# Hole density raised by recycled photons in magnesium-doped GaN

## Result

Photons that are emitted by recombination inside a vertical GaN diode and absorbed again in the device are called recycled. When a neutral magnesium acceptor absorbs one, it takes up a valence electron and leaves a free hole. In an uncompensated layer with acceptor density $N_A$, the steady hole density is

$$p=\frac K2\left[\sqrt{1+\frac{4N_A}{K}}-1\right],\qquad K=K_T+K_L,\tag{1}$$

where the thermal and optical parts of $K$ are

$$K_T=\frac{N_V}{g}e^{-E_A/k_BT},\qquad K_L=\frac{sF}{c},\qquad N_V=2\left(\frac{m_hk_BT}{2\pi\hbar^2}\right)^{3/2}.\tag{2}$$

Here $s$ is the photoionisation cross-section of a neutral acceptor and $c$ the hole capture coefficient of an ionised one (a volume per time). The level lies $E_A$ above the valence-band edge, $g$ is the degeneracy of the neutral state relative to the ionised state, and $m_h$ is the density-of-states mass of the holes. The flux $F$ counts photons from all directions: it is the photon density times the photon speed in the crystal.

The premises are these:

1. The layer is uniform and neutral. Every Mg atom is an acceptor with the single level $E_A$, and there are no donors or conduction electrons.
2. The holes, including those freed by light, obey Boltzmann statistics in a parabolic band at the lattice temperature $T$.
3. Acceptors change their charge by thermal emission, photoionisation and capture, with coefficients independent of the flux and of the densities.
4. The flux is prescribed and uniform, with photon energies between $E_A$ and the band gap. It creates no electron–hole pairs, stimulates no capture and does not heat the layer.

Let $p_0$ be the dark density, given by (1) with $F=0$. The effect of the light is described by the excess density $\Delta p=p-p_0$ and the relative gain $\eta=\Delta p/p_0$. Its strength is measured by $x=K_L/K_T$, and the emission is called weak when $x\ll1$. For weak emission and $K\ll N_A$,

$$p_0\approx\sqrt{K_TN_A},\qquad \Delta p\approx\frac{K_L}{2}\sqrt{\frac{N_A}{K_T}},\qquad \eta\approx\frac x2.\tag{3}$$

## Question and answer

A p-GaN layer holds 10¹⁸ cm⁻³ of magnesium at 250 K. It is treated as a model with the following assumed parameters: $E_A$ = 0.2 eV, $m_h$ = 1.5 electron masses, $g$ = 4, $s$ = 10⁻¹⁶ cm², $c$ = 10⁻⁸ cm³/s and an internal flux $F$ = 10²¹ cm⁻² s⁻¹. Each keeps its value unless it is the one being changed. All numbers below belong to this model.

Equation (2) gives $N_V$ = 3.51 × 10¹⁹ cm⁻³, $K_T$ = 8.15 × 10¹⁴ cm⁻³ and $K_L$ = 1.00 × 10¹³ cm⁻³. Hence $x$ = 0.0123, and the emission is weak. Equation (1) gives the reference state:

- dark density $p_0$ = 2.814 × 10¹⁶ cm⁻³;
- illuminated density $p$ = 2.831 × 10¹⁶ cm⁻³, which is 8.1 × 10⁻⁴ of $N_V$, in keeping with premise 2;
- excess $\Delta p$ = 1.70 × 10¹⁴ cm⁻³ and gain $\eta$ = 0.603 %.

The estimates (3) reproduce $p_0$, $\Delta p$ and $\eta$ to within 4 %.

**Question.** In which direction, and by what factor, do these four quantities move when one condition is changed? How fast does the excess vanish when the light is removed?

**Answer.** A prime marks a value after the change.

| Change | $p'/p$ | $p_0'/p_0$ | $\Delta p'/\Delta p$ | $\eta'/\eta$ |
|---|---|---|---|---|
| Flux doubled | 1.006 | 1 | 1.994 | 1.994 |
| Flux multiplied by 100 | 1.47 | 1 | 79.9 | 79.9 |
| Capture coefficient doubled | 0.997 | 1 | 0.501 | 0.501 |
| Mg density multiplied by 4 | 2.01 | 2.01 | 2.03 | 1.01 |
| Cooled to 200 K | 0.288 | 0.268 | 3.71 | 13.8 |
| Warmed to 300 K | 2.42 | 2.43 | 0.386 | 0.159 |
| Level 20 meV shallower | 1.57 | 1.58 | 0.619 | 0.393 |
| 10¹⁷ cm⁻³ of donors added | 0.243 | 0.242 | 0.460 | 1.90 |

When the light is removed from the reference state, the excess falls to half in 1.21 ns.

## Proof of the result

### Balance of emission and capture

By neutrality the density of ionised acceptors is $N_A^-=p$, so that of neutral acceptors is $N_A^0=N_A-p$. Each neutral acceptor releases a hole at the rate $e_T+sF$, where $e_T$ is the thermal emission rate. Each ionised acceptor captures one at the rate $cp$. Therefore

$$\frac{dp}{dt}=(e_T+sF)(N_A-p)-cp^2.\tag{4}$$

The rate $e_T$ follows from equilibrium in the dark. With the Fermi level $\mu$ measured from the valence-band edge, $p=N_Ve^{-\mu/k_BT}$ and $N_A^0/N_A^-=g\,e^{(E_A-\mu)/k_BT}$. Detailed balance requires $e_TN_A^0=cpN_A^-$. The Fermi level cancels, leaving

$$e_T=c\,\frac{N_V}{g}e^{-E_A/k_BT}=cK_T.\tag{5}$$

By premise 3 this relation persists under illumination. It shows that $x=sF/e_T$ is the ratio of the optical to the thermal ionisation rate. Setting $dp/dt=0$ in (4) and dividing by $c$ gives

$$p^2=K(N_A-p).\tag{6}$$

The two roots have the product $-KN_A$, so one of them is positive, and it is (1). It lies below $N_A$ because the left side of (6) is positive.

### Response coefficients

Write $f=p/N_A$ for the ionised fraction. The logarithmic differential of (6) is

$$2\,d\ln p=d\ln K+\frac{d\ln N_A-f\,d\ln p}{1-f}.$$

Collecting the terms in $d\ln p$ gives

$$d\ln p=a\,d\ln K+b\,d\ln N_A,\qquad a=\frac{1-f}{2-f},\qquad b=\frac1{2-f}.\tag{7}$$

Thus $0<a<1/2<b<1$ and $a+b=1$. From (6) and (1), the slope and curvature of $p(K)$ are

$$\frac{\partial p}{\partial K}=\frac{N_A-p}{2p+K}=\frac{(1-f)^2}{1-(1-f)^2},\qquad \frac{\partial^2p}{\partial K^2}=-\frac{2N_A^2}{(K^2+4KN_A)^{3/2}}.\tag{8}$$

The density is therefore an increasing, concave function of $K$. Both the slope and the exponent $a$ decrease as $f$ increases. Illumination moves $K$ from $K_T$ to $K_T+K_L$, so

$$\Delta p=\int_{K_T}^{K_T+K_L}\frac{\partial p}{\partial K}\,dK,\qquad \ln(1+\eta)=\int_{K_T}^{K_T+K_L}a\,\frac{dK}{K}.\tag{9}$$

Three sign rules follow, valid at any flux within the premises.

- **Rule A.** Raising $K_L$ leaves $p_0$ unchanged and raises $\Delta p$ and $\eta$. They grow less than in proportion, because the added part of the interval has a smaller slope.
- **Rule B.** Raising $N_A$ raises $p_0$, $\Delta p$ and $\eta$. At fixed $K$ the fraction $f$ falls, since $\partial\ln f/\partial\ln N_A=b-1=-a$, and both integrands in (9) rise.
- **Rule C.** Raising $K_T$ raises $p_0$ and $p$ but lowers $\Delta p$ and $\eta$. The interval keeps its length and moves to smaller slopes, while the denominator of $\eta$ grows.

Inserting $a<1/2$ in the second integral gives the bound

$$\eta<\sqrt{1+x}-1<\frac x2.\tag{10}$$

For $K\ll N_A$ one has $f\ll1$ and $a\approx1/2$. Then $p\approx\sqrt{KN_A}$ and $\eta\approx\sqrt{1+x}-1$, and expansion to first order in $x$ proves (3).

### Relaxation

Let $p_s$ be the steady density for a constant flux, and put $p(t)=p_s+\delta(t)$. Equation (4) becomes

$$\frac{d\delta}{dt}=-\frac\delta\tau-c\delta^2,\qquad \frac1\tau=c(2p_s+K)=c\sqrt{K^2+4KN_A}.\tag{11}$$

This equation is linear in $1/\delta$. Its solution with initial value $\delta_0$ is

$$\delta(t)=\frac{\delta_0e^{-t/\tau}}{1+c\tau\delta_0\,(1-e^{-t/\tau})}.\tag{12}$$

Any initial density between 0 and $N_A$ has $c\tau\delta_0>-1/2$. The denominator then stays positive and $\delta$ decays to zero, so the steady state (1) is stable.

Let $\tau_0$ be the value of $\tau$ in the dark. By (8) and (11) the slope at $K_T$ is $c\tau_0(N_A-p_0)$, and to first order in the flux

$$\Delta p\approx sF\,(N_A-p_0)\,\tau_0.\tag{13}$$

The excess is the optical generation rate per volume times the relaxation time. In the reference state $\tau_0$ = 1.75 ns.

## The changes, one at a time

### More photons

**Reasoning.** The flux enters through $K_L$, so the dark density stays fixed. Doubling $F$ doubles the generation rate in (13), and the excess should double. By rule A the factor must fall short of 2: the additional holes and ionised acceptors speed up capture.

Multiplying the flux by 100 gives $x'$ = 1.23, which is outside the weak range. The condition $K\ll N_A$ still holds, so the square-root form applies. It predicts that excess and gain grow by $(\sqrt{1+x'}-1)/(\sqrt{1+x}-1)$ = 80.5.

**Calculation.** At doubled flux, (1) gives $\Delta p'$ = 3.38 × 10¹⁴ cm⁻³, a factor of 1.994. At the higher flux it gives $\Delta p'$ = 1.36 × 10¹⁶ cm⁻³, a factor of 79.9, within 1 % of the prediction. The gain is then 48.2 %.

The flux that doubles the hole density itself follows by putting $p=2p_0$ in (6). With $f_0=p_0/N_A<1/2$, the condition is

$$x'=\frac{4(1-f_0)}{1-2f_0}-1=\frac{3-2f_0}{1-2f_0}.$$

For $f_0$ = 0.0281 this is $x'$ = 3.12, or $F'$ = 2.54 × 10²³ cm⁻² s⁻¹. Since $s$ and $F$ occur as a product, multiplying the cross-section by any factor has the same effect as multiplying the flux by it.

### Faster capture

**Reasoning.** Let $c$ be doubled at a fixed level position. By (5) the thermal emission rate doubles with it, so the dark density is unchanged. The optical rate $sF$ is not tied to $c$, and $K_L$ is halved. In terms of (13), the same generation rate acts for half the time. Excess and gain should drop to one half, and by rule A they must stay slightly above one half.

**Calculation.** Equation (1) gives $\Delta p'$ = 8.50 × 10¹³ cm⁻³, a factor of 0.5008, and (11) gives $\tau_0'$ = 0.876 ns. Doubling $c$ and halving $F$ produce the same steady density. They differ in the dark relaxation time, which is halved by the first change and untouched by the second.

### More magnesium

**Reasoning.** Let $N_A$ be multiplied by 4. By (3) the dark density doubles, so the ionised fraction is halved. In (13) there are about four times as many neutral acceptors to absorb photons, while $\tau_0$ is about halved. The excess should therefore double as well, leaving the gain nearly unchanged.

The signs of the corrections are also fixed. Because $b>1/2$, the dark density must grow by more than 2. By rule B the gain must rise, so the excess grows by a larger factor than the dark density.

**Calculation.** Equation (1) gives $p_0'$ = 5.67 × 10¹⁶ cm⁻³ and $\Delta p'$ = 3.44 × 10¹⁴ cm⁻³. The factors are 2.014 and 2.029, in the predicted order. The gain moves from 0.603 % to 0.607 %. Since $x$ does not contain $N_A$, the bound (10) keeps the gain below 0.612 % at this flux and temperature for any doping within the premises.

### A different temperature

**Reasoning.** With $s$, $c$ and $F$ fixed, a change from $T$ to $T'$ multiplies $K_T$ by

$$\rho=\left(\frac{T'}{T}\right)^{3/2}\exp\left[\frac{E_A}{k_B}\left(\frac1T-\frac1{T'}\right)\right].\tag{14}$$

By (3), the dark density changes by $\rho^{1/2}$, the excess by $\rho^{-1/2}$ and the gain by $1/\rho$. Cooling thus lowers the hole density but raises the part of it that is due to light, as rule C requires. A colder layer has fewer holes and fewer ionised acceptors, so $\tau_0$ is longer and the generation rate in (13) sustains a larger excess.

At 200 K, $\rho$ = 0.0703, and the predicted factors for $p_0$, $\Delta p$ and $\eta$ are 0.265, 3.77 and 14.2. At 300 K, $\rho$ = 6.18, and they are 2.49, 0.402 and 0.162.

**Calculation.** At 200 K, (1) gives $p_0'$ = 7.54 × 10¹⁵ cm⁻³ and $\Delta p'$ = 6.29 × 10¹⁴ cm⁻³, so the three factors are 0.268, 3.71 and 13.8. At 300 K it gives $p_0'$ = 6.85 × 10¹⁶ cm⁻³ and $\Delta p'$ = 6.56 × 10¹³ cm⁻³, with factors 2.43, 0.386 and 0.159. All six predictions hold to within 5 %.

Further cooling ends the weak regime with no change in flux. Define $T_*=2E_A/3k_B$, $K_*=N_V(T_*)/g$ and $y=T_*/T$. Equation (2) then reads $K_T=K_*(ye^y)^{-3/2}$, and the two ionisation rates are equal at

$$T_x=\frac{T_*}{W\!\left[(K_*/K_L)^{2/3}\right]},$$

where $W$ is the principal branch of the Lambert function, the inverse of $ye^y$. The model gives $T_x$ = 176 K. Once $K_T\ll K_L$, the density levels off at the value of (1) for $K=K_L$, which is 3.16 × 10¹⁵ cm⁻³.

The temperature is varied in the plot, which shows $p$, $p_0$ and $\Delta p$ from (1) for $N_A$ = 10¹⁸ cm⁻³ and $F$ = 10²¹ cm⁻² s⁻¹, with the other parameters at their reference values. Well above $T_x$ the illuminated and dark densities nearly coincide, and their small difference grows on cooling, as rule C requires. Below $T_x$ the dark density keeps falling, while $p$ and $\Delta p$ approach the level set by the light alone from above and from below, respectively.

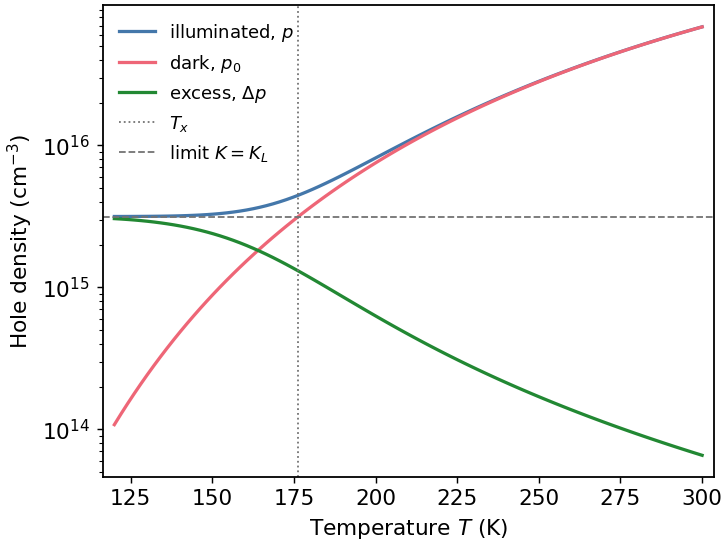

### A shallower acceptor level

**Reasoning.** Lowering $E_A$ by $\Delta E$ = 20 meV multiplies $K_T$ by $\rho=e^{\Delta E/k_BT}$ = 2.53 and leaves $K_L$ fixed. The change acts on the steady state like warming. The dark density should rise by $\rho^{1/2}$ = 1.59, while the excess should be multiplied by 0.629 and the gain by 0.395.

**Calculation.** Equation (1) gives $p_0'$ = 4.44 × 10¹⁶ cm⁻³ and $\Delta p'$ = 1.05 × 10¹⁴ cm⁻³. The factors are 1.58, 0.619 and 0.393, each within 2 % of its prediction.

The argument can be reversed to express the light as an equivalent change in the dark. Illumination multiplies $K$ by $1+x$, and so does lowering the level by $k_BT\ln(1+x)$ = 0.263 meV. By (14), $d\ln K_T/d\ln T=3/2+E_A/k_BT$. To first order, the reference flux therefore adds as many holes as a warming by

$$\Delta T=\frac{T\ln(1+x)}{3/2+E_A/k_BT},$$

which is 0.283 K.

### Compensating donors

**Reasoning.** Replace premise 1 by allowing a density $N_D<N_A$ of donors that remain ionised. Neutrality becomes $N_A^-=p+N_D$, and the balance of emission and capture becomes

$$p\,(p+N_D)=K\,(N_A-N_D-p).\tag{15}$$

When $p$ is much smaller than both $N_D$ and $N_A-N_D$, the donors fix the number of capturing centres. Capture is then linear in $p$, and

$$p\approx K\,\frac{N_A-N_D}{N_D},\qquad \eta\approx x.$$

Compared with (3), the gain should double. For $N_D$ = 10¹⁷ cm⁻³, the dark density should be multiplied by $\sqrt{K_T/N_A}\,(N_A-N_D)/N_D$ = 0.257. The excess, being the product of gain and dark density, should be multiplied by 0.514.

**Calculation.** The positive root of (15) is

$$p=\frac{R-N_D-K}{2},\qquad R=\sqrt{(N_D-K)^2+4KN_A},$$

which reduces to (1) for $N_D=0$. Differentiating twice gives

$$\frac{\partial^2p}{\partial N_D\,\partial K}=-\frac{N_A(K+N_D)}{R^3}<0.$$

Donors lower the slope in the first integral of (9), so they reduce the excess at any flux. In the present case $p_0'$ = 6.81 × 10¹⁵ cm⁻³, which is 0.068 of $N_D$, and $\Delta p'$ = 7.80 × 10¹³ cm⁻³. The factors for $p_0$, $\Delta p$ and $\eta$ are 0.242, 0.460 and 1.90, each within 15 % of its prediction. The light thus adds fewer holes to the compensated layer, although they make up a larger share of the total.

### The light switched off

**Reasoning.** When $F$ drops to zero, the steady density becomes $p_0$, and the initial deviation from it is $\delta_0=\Delta p$. In (11) the quadratic term initially stands to the linear term in the ratio $\varepsilon=c\tau_0\Delta p$ = 0.00297. The decay should be close to exponential, with a half-time near $\tau_0\ln2$ = 1.214 ns. The quadratic term removes holes too, so the half-time must be somewhat shorter than this, and shorter still after stronger illumination.

**Calculation.** Setting $\delta=\delta_0/2$ in (12) gives $e^{-t/\tau_0}=(1+\varepsilon)/(2+\varepsilon)$, so

$$t_{1/2}=\tau_0\ln\frac{2+\varepsilon}{1+\varepsilon}.$$

From the reference state, $t_{1/2}$ = 1.211 ns. After illumination with 100 times the reference flux, $\varepsilon$ = 0.238 and the half-time shortens to 1.037 ns.